# Choosing a readout wavelength for a bleached phase grating

We want to write a grating into a resist-like film by bleaching alternate stripes. The readout light should leave the bleached and unbleached stripes half a wavelength apart, and the unbleached stripes should still let a good part of it through. We may choose the film thickness and one of the numbered wavelengths. The curve is calculated for a film with a single Lorentzian absorption band at 400 nm, bleached completely, with everything else in the film held fixed.

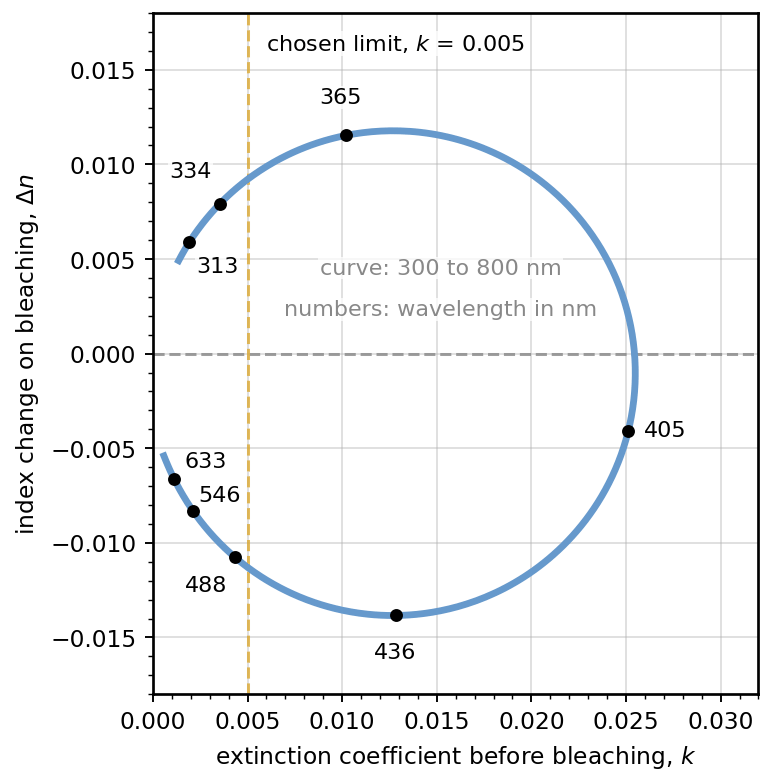

Start at the yellow dashed line. I drew it as a first filter: anything to its right absorbs too strongly for us. Five dots survive, two on the upper arc and three on the lower.

Of those five, find the dot farthest from the grey zero line. It offers the most index change, so it needs the fewest wavelengths of film. I read $k\approx0.0043$ and $|\Delta n|\approx0.0107$ there. A half-wave step requires a thickness

$$d=\frac{\lambda}{2|\Delta n|},$$

which is about 47 wavelengths. Now send the light through an unbleached stripe of that thickness. Leaving reflections aside, the transmitted fraction is

$$T=e^{-4\pi kd/\lambda}=e^{-2\pi k/|\Delta n|}.$$

For our dot that is $e^{-2.5}$, or 8%. It passed the filter, and the stripe is still nearly dark.

Look at the exponent again. The thickness has gone, and so has the wavelength. Only the ratio $|\Delta n|/k$ remains, and you can see that ratio directly. Put one end of a ruler where the grey line meets the left axis, at the origin, and swing the other end from dot to dot. The steeper the ruler, up or down, the clearer the half-wave grating.

Try it on the lower arc. As you go from 488 to 546 to 633, the dots come closer to the grey line, yet the ruler gets steeper. Index change is being lost, but absorption is being lost faster. At 633 nm the ratio is about six, so $T\approx e^{-2\pi/6}\approx35\%$.

Now swing the ruler up to 313. It is only about half as steep as at 633. For this weak band,

$$\frac{|\Delta n|}{k}\approx\frac{|\omega_0^2-\omega^2|}{\gamma\omega},$$

where $\omega$ is the photon energy, $\omega_0=3.10$ eV is the band centre and $\gamma=0.50$ eV its width. The numerators at 633 and 313 nm are nearly equal, 5.8 and 6.1 eV². The denominator is twice as large at 313 nm, because the damping force on a bound electron grows with the frequency of its motion. At a similar distance from resonance, measured this way, the red side gives more phase for each bit of light lost.

So here is the choice. If the film can be thick, take 633 nm and make it about 48 µm. If your process stops at 25 µm, go back to the first dot we picked, read its wavelength from the label, and check that 47 of those wavelengths fit. They do, and you pay for the thinner film with a much darker stripe.

Before you order the thick film, make two measurements at 633 nm. The first is $k$ of the unexposed film: it lies far out in the band's tail, where a real band may fall off faster than a Lorentzian, and the 35% depends on it. The second is the phase step itself, between bleached and unbleached stripes on a thinner test film. If exposure makes the film denser, the index rises, and a density increase of only about 0.8% would cancel the drop we are relying on. If the film gets denser by shrinking, the bleached stripes also end up lower, which shifts the phase again. The measured step contains both effects. Scale the thickness from that step to reach half a wavelength, provided that the thicker film bleaches and shrinks in the same proportion.